# Reading competing energies on logarithmic axes

The splitting between $3d_{5/2}$ and $3d_{3/2}$, call it $\Delta$, belongs to the spectrum of an ion with one electron. The gap $g=E_0-E_2$ needs two electrons: it separates the total angular momenta $J=0$ and $J=2$ of a doubly excited $3d_{5/2}^2$ pair. The figure shows both, calculated from Dirac orbitals with Coulomb repulsion. Together they predict a third energy, the error made by treating $3d_{5/2}^2$ as a pure configuration.

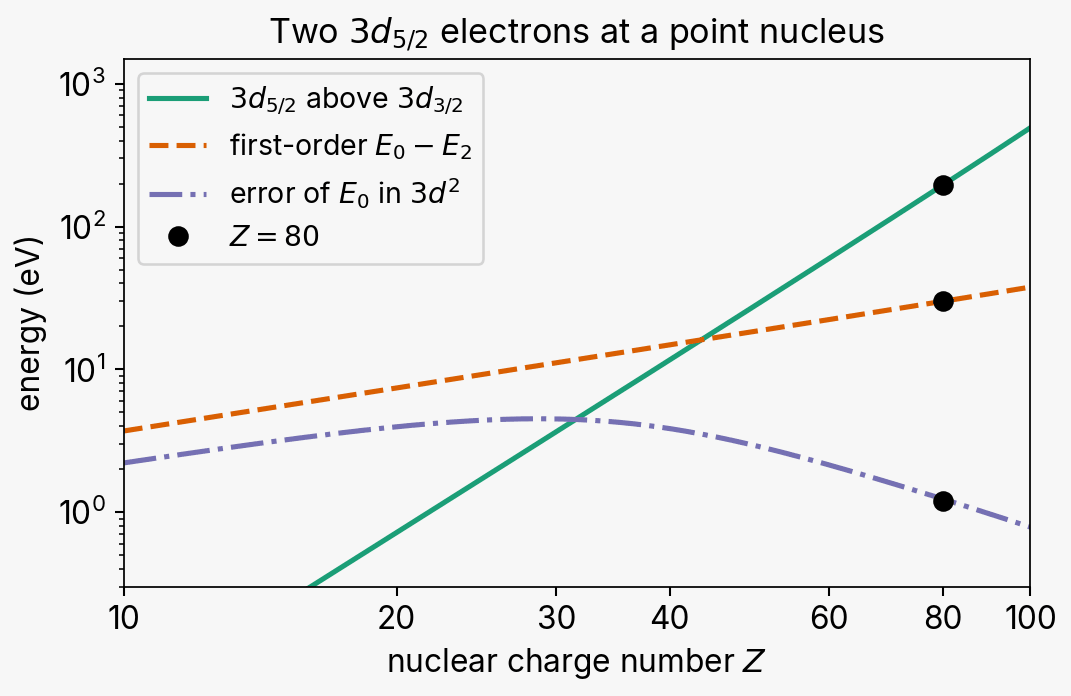

**1. Turn slopes into powers.** Follow the orange dashed line across the full width. One decade in $Z$ raises it by about one decade in energy, so $g\propto Z$: the orbitals shrink as $1/Z$, and the repulsion grows accordingly. On the teal line, doubling $Z$ from 20 to 40 multiplies the energy by about 16, so $\Delta\propto Z^4$, the usual fine-structure scaling.

**2. Join the two energies.** Repulsion couples the $J=0$ states of $3d_{5/2}^2$ and $3d_{3/2}^2$ through a matrix element $W$. Changing both electrons costs about $2\Delta$. When this is much larger than $W$, second-order perturbation theory gives an upward shift of the higher state,

$$\delta\approx\frac{W^2}{2\Delta}.$$

Since $W$ is also a repulsion energy, it scales nearly as $g$. We can therefore write

$$\delta\approx C\,\frac{g^2}{2\Delta},$$

with $C$ nearly constant.

**3. Calibrate at the black points.** At $Z=80$, read $g\approx30$ eV and $\Delta\approx195$ eV. Then $g^2/(2\Delta)\approx2.3$ eV. The lowest black point lies at 1.2 eV, giving $C\approx0.52$.

**4. Predict another point.** At the right edge, $g\approx38$ eV and $\Delta\approx490$ eV, so

$$\delta\approx0.52\times\frac{38^2}{2\times490}\approx0.77\ \text{eV}.$$

Check this against the end of the purple curve. Its downward slope there follows from the same rule: $Z^2/Z^4=Z^{-2}$.

**5. Find where the rule fails.** At $Z=30$, $g\approx11$ eV and $\Delta\approx3.6$ eV. The rule now gives 8.7 eV, roughly twice the height of the purple curve. The coupling is no longer small compared with the separation of the configurations, so the two states must be diagonalized together. Further left, the purple curve runs almost parallel to the orange one: repulsion sets both energies, and the error remains a large fraction of the gap.

**6. Check what "error" includes.** The purple curve counts mixing within $3d^2$ only. At $Z=80$, including all $n=3$ orbitals raises $E_0$ by a further 5.6 eV. With a point nucleus, $3p_{3/2}$ is degenerate with $3d_{3/2}$, so $3p_{3/2}^2$ is another nearby configuration. A small purple value therefore supports neglecting $3d_{3/2}^2$, but not neglecting every other configuration.